## With what energy does an electron cross a blocking oxide during erase?

I'm modelling the erase of a charge-trap cell. The gate is negative, and electrons tunnel from it into a blocking Al₂O₃ layer, heading for the nitride trap layer. My data are:

- layer thickness $d =$ 15 nm
- magnitude of the voltage across this layer $V =$ 12 V
- assumed barrier $\phi =$ 3 eV, from the electron's initial energy up to the Al₂O₃ conduction band edge at the gate
- assumed energy relaxation length $\lambda_e =$ 3 nm

The field is uniform, the image force is left out, and tunnelling is elastic. In the oxide conduction band the electron loses energy at the rate $E/\lambda_e$ per unit length. I expected it to arrive with $qV-\phi =$ 9 eV. What is its energy above the Al₂O₃ band edge at the nitride side, and how much does it leave in the oxide?

---

## Answer

Your estimate omits the loss in the oxide. With it, the electron arrives with **2.34 eV** and leaves **6.66 eV** in the layer. These are results of the model with your assumed $\phi$ and $\lambda_e$.

Let $x$ run from the gate ($x=0$) to the nitride ($x=d$). Let $q>0$ be the elementary charge, $F=V/d$ the magnitude of the field, and $E(x)$ the electron's energy above the *local* oxide band edge.

**1. Where does the electron enter the band?**

Relative to the electron's initial energy, the band edge lies at $\phi-qFx$. Elastic tunnelling therefore ends, with $E=0$, at

$$x_t=\frac{\phi}{qF}.$$

The field is $F =$ 0.800 V/nm, so $qF =$ 0.800 eV/nm and

$$x_t=\frac{3\ \text{eV}}{0.800\ \text{eV/nm}}=3.75\ \text{nm}.$$

This is less than $d$, so the electron travels the remaining $d-x_t =$ 11.2 nm in the conduction band.

**2. How does its energy grow?**

The falling band edge supplies $qF$ per unit length, and the loss removes $E/\lambda_e$:

$$\frac{dE}{dx}=qF-\frac{E}{\lambda_e},\qquad E(x_t)=0.$$

Multiplying by $e^{x/\lambda_e}$ turns this into

$$\frac{d}{dx}\left(E\,e^{x/\lambda_e}\right)=qF\,e^{x/\lambda_e}.$$

Integrate from $x_t$ to $d$:

$$E(d)\,e^{d/\lambda_e}=qF\lambda_e\left(e^{d/\lambda_e}-e^{x_t/\lambda_e}\right).$$

Dividing by $e^{d/\lambda_e}$ and inserting $x_t$ gives

$$\boxed{E(d)=qF\lambda_e\left[1-\exp\left(-\frac{d-\phi/(qF)}{\lambda_e}\right)\right]}$$

for $qV>\phi$.

**3. Put in the numbers**

The prefactor is

$$qF\lambda_e=(0.800\ \text{eV/nm})(3\ \text{nm})=2.40\ \text{eV}.$$

The exponent is $-(11.2\ \text{nm})/(3\ \text{nm})=-3.75$, hence

$$E(d)=(2.40\ \text{eV})\left(1-e^{-3.75}\right)=2.34\ \text{eV}.$$

**4. Where did the rest go?**

Integrating the rate equation over the same path gives the energy left in the oxide:

$$W=\int_{x_t}^{d}\frac{E}{\lambda_e}\,dx=qF(d-x_t)-E(d)=qV-\phi-E(d).$$

Numerically, $W =$ 9 eV $-$ 2.34 eV $=$ 6.66 eV.

Your estimate is the lossless limit: for $\lambda_e\to\infty$ the boxed formula becomes $E(d)=qF(d-x_t)=qV-\phi$. At your finite $\lambda_e$, the electron reaches 97.6 % of $qF\lambda_e$, the energy at which gain and loss balance.

$\lambda_e$ is varied in the plot, which shows the arrival energy $E(d)$ and the energy $W$ left in the oxide for fixed $d =$ 15 nm, $V =$ 12 V and $\phi =$ 3 eV. As $\lambda_e$ grows, energy shifts from $W$ to $E(d)$; the two are equal at $\lambda_e =$ 7.06 nm, and $E(d)$ comes close to your estimate only when $\lambda_e$ is much longer than the path in the conduction band.

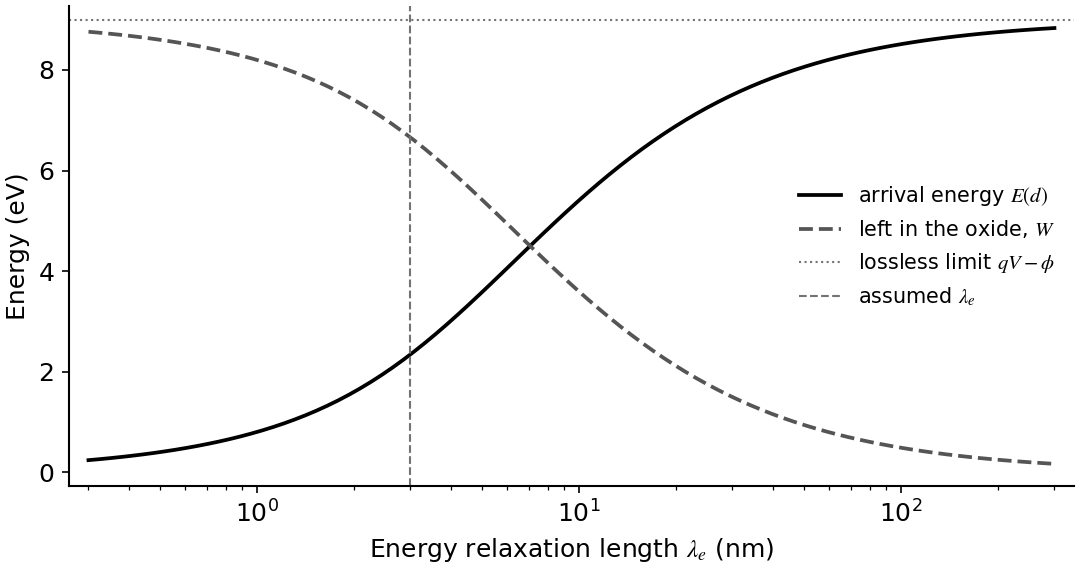

